# How a crystal slice limits its own voltage

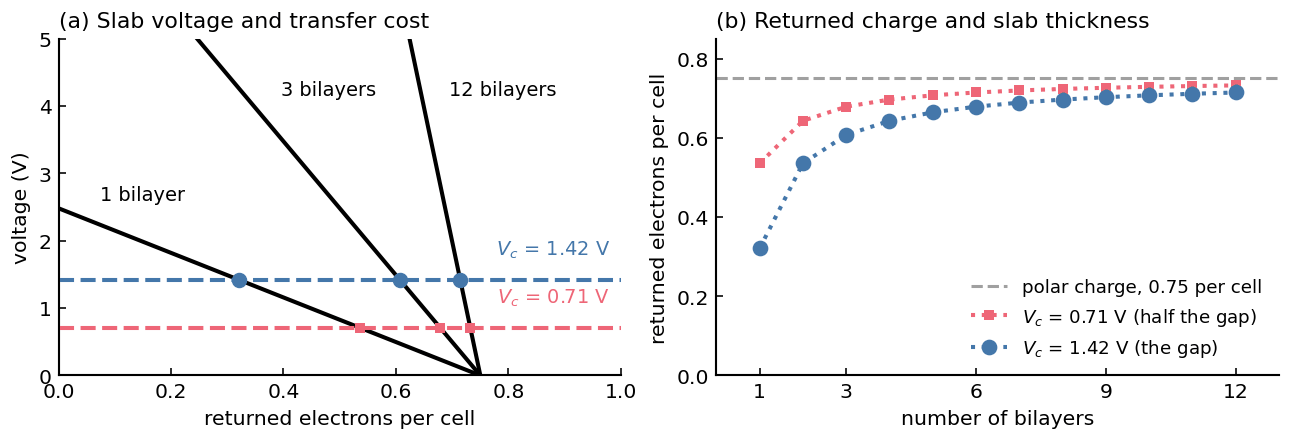

Imagine a very thin slice of a crystal like gallium arsenide, cut so that one face is all gallium and the other all arsenic. Cutting breaks bonds. Filling the broken bonds on the arsenic face and emptying those on the gallium face takes, on average, 0.75 electron across the slice for each cell, the smallest repeating patch of surface. One face is now negative, the other positive, and there is a voltage between them.

**One line: sending electrons back.** Follow the line marked "1 bilayer" in panel (a). A bilayer is one sheet of gallium plus one of arsenic. At the left edge no electrons have returned, and the voltage is about 2.5 V. Each bit of returned charge lowers it, until at 0.75 nothing is left.

**Three lines: adding thickness.** All three lines end at the same point, because the charge to be cancelled sits on the faces and doesn't depend on what lies between them. But the same face charge gives a voltage that grows with thickness. The line for 3 bilayers would therefore start at three times 2.5 V, well above the top of the panel.

**Dashed lines: the price of returning.** Moving an electron back costs energy. The blue line sets this cost at the crystal's energy gap, the step from its filled electron states to its empty ones. The pink line tries half that cost. While the slice's voltage is above the dashed line, returning electrons releases more energy than it costs. Where the lines cross, the flow stops. So the slice settles at the same voltage whether it is thin or thick.

**Panel (b): collecting the crossings.** Here each crossing becomes a point, with other thicknesses filled in. Look at the gap between the blue circles and the grey line, which is the charge left uncancelled. For 1 bilayer it is about 0.43 electron per cell; for 3 bilayers, about 0.14, a third as much. A slice three times as thick needs only a third of the charge to keep up the same voltage. The circles can keep approaching the grey line, but never reach it.

Now start at the pink square for 3 bilayers and move right, at the same height, to a blue circle. Compare the two thicknesses: that is how much thicker the slice must be to make up for a doubled cost. It works from any pink square whose partner is still on the plot, since only the cost divided by the thickness matters.

These are estimates from a simple model, roughest for the thinnest slices. Real gallium arsenide has another way out: its gallium face can rearrange, losing one surface atom in four, so that the large voltage never has to build up.